## Erase saturation in a cylindrical charge-trap cell

**Result.** A gate-all-around cell has channel radius $r_c$ and inner gate radius $r_g$. During erase, holes enter the trap layer from the channel and electrons enter it from the gate. Let the two current densities follow $J_h=A_hE_c^2e^{-B_h/E_c}$ and $J_e=A_eE_g^2e^{-B_e/E_g}$. Charging stops when

$$r_cJ_h(E_c)=r_gJ_e(E_g),$$

and for $B_h/E_c\to\infty$ at fixed $r_g/r_c$, $B_e/B_h$ and $A_e/A_h$, the stored charge per length obeys

$$\frac{Q'}{2\pi\varepsilon r_cE_c}\to\frac{r_g}{r_c}\frac{B_e}{B_h}-1 .$$

At fixed $r_c$ and $E_c$, a larger $r_g/r_c$ makes $Q'$ more positive.

**Conventions and premises.**

- The gate is negative relative to the channel during erase. Radial fields count as positive outward, from channel to gate.
- $E_c$ is the field in the tunnel oxide at $r_c$, and $E_g$ is the field in the blocking oxide at $r_g$. Both oxides have permittivity $\varepsilon$ and hold no charge.
- The cell is long and axially symmetric. $J_h$ and $J_e$ are magnitudes, and $A_h,A_e,B_h,B_e$ are positive constants, independent of field and radius.
- Every injected carrier is captured or recombines in the trap layer. No charge leaves the layer, and free traps remain available.
- Abbreviations: $\rho=r_g/r_c$, $a=A_e/A_h$, $b=B_e/B_h$, $x=E_g/E_c$, $\beta=B_h/E_c$.

### Problem 1. Charge and voltage from the two surface fields

Show that

$$Q'=2\pi\varepsilon\,(r_gE_g-r_cE_c).$$

Let the trap layer reach from $r_a$ to $r_b$ with permittivity $\varepsilon_n$, and let its charge sit on a cylinder of radius $r_t$ inside it. Show that the potential of the channel surface minus that of the gate surface is

$$U=w_c\,r_cE_c+w_g\,r_gE_g,$$

$$w_c=\ln\frac{r_a}{r_c}+\frac{\varepsilon}{\varepsilon_n}\ln\frac{r_t}{r_a},\qquad w_g=\frac{\varepsilon}{\varepsilon_n}\ln\frac{r_b}{r_t}+\ln\frac{r_g}{r_b}.$$

**Solution.** Apply Gauss's law to the shell between a cylinder just outside $r_c$ and one just inside $r_g$. Per unit length, the outward flux of the displacement is $2\pi r_g\varepsilon E_g$ through the outer face and $-2\pi r_c\varepsilon E_c$ through the inner face. Their sum is the enclosed charge $Q'$. This step holds for any axially symmetric distribution of charge in the trap layer and does not involve $\varepsilon_n$.

For the voltage, $r$ times the displacement is constant wherever there is no charge. It equals $\varepsilon r_cE_c$ for $r<r_t$ and $\varepsilon r_gE_g$ for $r>r_t$. The field is therefore $r_cE_c/r$ in the tunnel oxide and $(\varepsilon/\varepsilon_n)\,r_cE_c/r$ in the inner part of the trap layer. The outer part and the blocking oxide have the same forms with $r_gE_g$. Integrating $1/r$ over the four intervals gives the four logarithms.

### Problem 2. One stable saturation state

Hold $U>0$ fixed. Show that there is exactly one steady charge with both fields positive, that it satisfies $r_cJ_h=r_gJ_e$, and that the stored charge moves towards it from either side.

**Solution.** Holes add positive charge through a circumference $2\pi r_c$, and electrons add negative charge through $2\pi r_g$:

$$\frac{dQ'}{dt}=2\pi\,(r_cJ_h-r_gJ_e).$$

A steady state thus requires $r_cJ_h=r_gJ_e$. Put $q=Q'/(2\pi\varepsilon)$, which is a voltage. The two relations of Problem 1 give

$$r_cE_c=\frac{U-w_gq}{w_c+w_g},\qquad r_gE_g=\frac{U+w_cq}{w_c+w_g}.$$

Both fields are positive for $-U/w_c<q<U/w_g$. As $q$ rises, $E_c$ falls and $E_g$ rises. Each current density increases with its field, because

$$\frac{d}{dE}\left(E^2e^{-B/E}\right)=(2E+B)\,e^{-B/E}>0 .$$

Hence $r_cJ_h-r_gJ_e$ decreases strictly with $q$. At the lower end $J_e\to0$ and the difference is positive; at the upper end $J_h\to0$ and it is negative. It has one zero, with charging below it and discharging above it.

### Problem 3. The field ratio at saturation

Show that the balance fixes $x=E_g/E_c$ as

$$x=\frac{b\beta}{2\,W_0\!\left(\tfrac12 b\beta\sqrt{\rho a}\;e^{\beta/2}\right)},$$

where $W_0$ is the principal Lambert function, defined for positive argument by $W_0(z)e^{W_0(z)}=z$. Show also that for $\beta\to\infty$ at fixed $\rho,a,b$,

$$x=b\left[1-\frac{\ln(\rho ab^2)}{\beta}+O(\beta^{-2})\right].$$

**Solution.** Divide the balance by $r_cA_hE_c^2$:

$$e^{-\beta}=\rho a\,x^2e^{-b\beta/x}.$$

Set $w=b\beta/(2x)$, so that $x=b\beta/(2w)$. The positive square root of the balance becomes

$$w\,e^{w}=\tfrac12 b\beta\sqrt{\rho a}\;e^{\beta/2}.$$

Its positive solution is $W_0$ of the right side, which gives the closed form.

For the limit, take the logarithm of the balance, multiply by $x/\beta$ and write $n=1/\beta$:

$$b-x=n\,x\ln(\rho a x^2).$$

At $n=0$ this gives $x=b$. The function $x-b+nx\ln(\rho ax^2)$ has $x$-derivative 1 at that point, so the implicit function theorem provides a smooth branch $x(n)$. This branch is the saturation ratio, since the right side of the balance increases strictly with $x$ and allows one positive root. Differentiating at $n=0$ gives $x'(0)=-b\ln(\rho ab^2)$, the stated first correction.

The leading ratio $E_g/E_c=B_e/B_h$ means equal exponents, $B_e/E_g=B_h/E_c$. The radii and prefactors enter $x$ through a logarithm divided by $\beta$.

### Problem 4. Saturation charge and curvature

Show that

$$Q'=2\pi\varepsilon r_cE_c\,(\rho x-1),\qquad \frac{Q'}{2\pi\varepsilon r_cE_c}\to\rho b-1\quad(\beta\to\infty),$$

and that at fixed $r_c$ and $E_c$, for finite $\beta$,

$$\frac{\partial Q'}{\partial\rho}=2\pi\varepsilon r_cE_c\,x\,\frac{\beta_g+1}{\beta_g+2}>0,\qquad \beta_g=\frac{B_e}{E_g}.$$

**Solution.** Insert $r_gE_g=\rho x\,r_cE_c$ into Gauss's law from Problem 1 to obtain the first form. The limit follows from $x\to b$.

For the derivative, write the balance as $-\beta=\ln(\rho a x^2)-b\beta/x$ and differentiate with respect to $\ln\rho$ at fixed $\beta$. Since $b\beta/x=\beta_g$,

$$0=1+(2+\beta_g)\frac{d\ln x}{d\ln\rho},\qquad \frac{d\ln(\rho x)}{d\ln\rho}=1-\frac1{\beta_g+2}=\frac{\beta_g+1}{\beta_g+2}.$$

Multiplication by $x$ gives $d(\rho x)/d\rho$, and hence the stated derivative.

In the leading limit the charge is positive for $\rho>B_h/B_e$ and negative for $\rho<B_h/B_e$. If $B_e<B_h$, the limit $\rho\to1$ thus leaves net electrons in the trap layer, while a sufficiently large radius ratio leaves net holes.

### Problem 5. Threshold shift at fixed erase voltage

Define threshold by a fixed field at the channel surface, and let the stored charge remain in place during reading. Show that the saturated charge shifts the threshold, relative to an uncharged layer, by

$$\Delta V_T=-\frac{w_gQ'}{2\pi\varepsilon}=-U\,\frac{w_g(\rho x-1)}{w_c+w_g\rho x},$$

with $U$ the stack voltage during erase. Show that in the leading limit, at fixed $U$ and fixed $\lambda=w_c/(w_c+w_g)$ with $0<\lambda<1$, a larger $\rho$ makes $\Delta V_T$ more negative.

**Solution.** During reading, the potential of the gate surface relative to the channel surface is $-(w_cr_cE_c+w_gr_gE_g)$. Gauss's law turns it into

$$-(w_c+w_g)\,r_cE_c-\frac{w_gQ'}{2\pi\varepsilon}.$$

At threshold the first term is the same with and without stored charge, so the second term is the shift. During erase, $U=r_cE_c(w_c+w_g\rho x)$. Eliminating $r_cE_c$ from the charge of Problem 4 gives the second form.

At fixed $U$ the leading limit is reached by letting $B_h\to\infty$ at fixed $b$: Problem 1 gives $r_cE_c<U/w_c$, so $\beta>B_hr_cw_c/U\to\infty$. Then $y=\rho x$ tends to $\rho b$, and

$$-\frac{\Delta V_T}{U}=\frac{(1-\lambda)(y-1)}{\lambda+(1-\lambda)y},\qquad \frac{d}{dy}\left(-\frac{\Delta V_T}{U}\right)=\frac{1-\lambda}{\left[\lambda+(1-\lambda)y\right]^2}>0 .$$

Since $y=\rho b$ grows with $\rho$, the erased threshold moves down.

### Problem 6. A nanowire SONOS cell with $r_g/r_c=$ 4

A model cell has $r_c=$ 5 nm and $r_g=$ 20 nm. From the channel outward it has 4 nm of tunnel oxide, 5 nm of nitride and 6 nm of blocking oxide. The erase voltage across the stack is $U=$ 12 V. Assumed model parameters are relative permittivities 3.9 for both oxides and 7.5 for the nitride, charge at mid-nitride, equal prefactors ($a=1$), $B_h=$ 30 V/nm and $B_e=$ 24 V/nm. Find the saturation charge and the threshold shift.

**Solution.** The geometry gives $w_c=$ 0.715 and $w_g=$ 0.459. The ratio of tunnelling constants is $b=$ 0.800.

*Leading result.* The bracket in the charge formula is $\rho b-1=$ 2.20. With $x=b$, the voltage relation gives

$$E_c=\frac{U}{r_c(w_c+w_g\rho b)},$$

which is 1.10 V/nm. The charge follows from $Q'=2\pi\varepsilon r_cE_c(\rho b-1)$.

*Full balance.* The definition $\beta=B_h/E_c$ and the voltage relation require

$$\beta=\frac{B_hr_c}{U}\left[w_c+w_g\rho\,x(\beta)\right],$$

with $x(\beta)$ from Problem 3. The root is $\beta=$ 26.7, with $x=$ 0.775.

| Quantity | Leading limit | Full balance |
|---|---|---|
| $E_c$ (V/nm) | 1.10 | 1.12 |
| $E_g$ (V/nm) | 0.879 | 0.870 |
| $Q'$ (nC/m) | 2.62 | 2.56 |
| $Q'$ (elementary charges per nm) | 16.4 | 16.0 |
| $\Delta V_T$ (V) | −5.55 | −5.41 |

The leading formula overestimates the charge of this model cell by 2.60 percent. In both columns the stored charge is positive and the threshold lies below that of the uncharged cell.

With the same tunnelling constants, the leading bracket changes sign at $\rho=B_h/B_e=$ 1.25, and for $\rho\to1$ it is −0.200. The radius ratio of 4 therefore turns a saturation state with net electrons into one with net holes.

The scaled saturation charge rises with the radius ratio and changes from negative to positive on all three curves; at large $\rho$ the full balance stays below the leading limit, by more at the smaller $\beta$. The curves show $Q'/(2\pi\varepsilon r_cE_c)=\rho x-1$ at fixed $r_c$ and $E_c$, with $a=1$ and $b=$ 0.800. The full balance is drawn for the cell's $\beta=$ 26.7 and for $\beta=$ 5, each held fixed as $\rho$ varies.

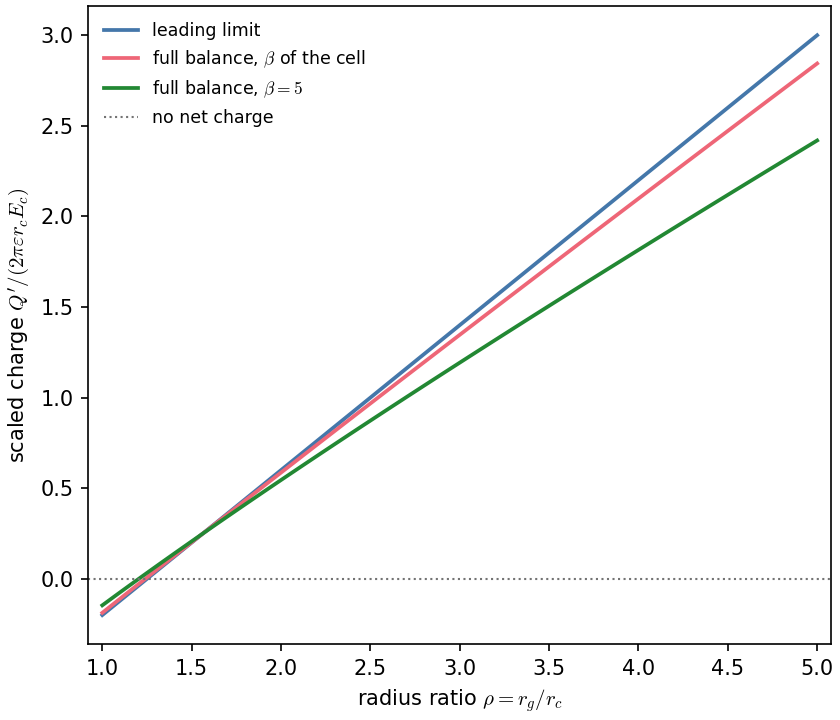

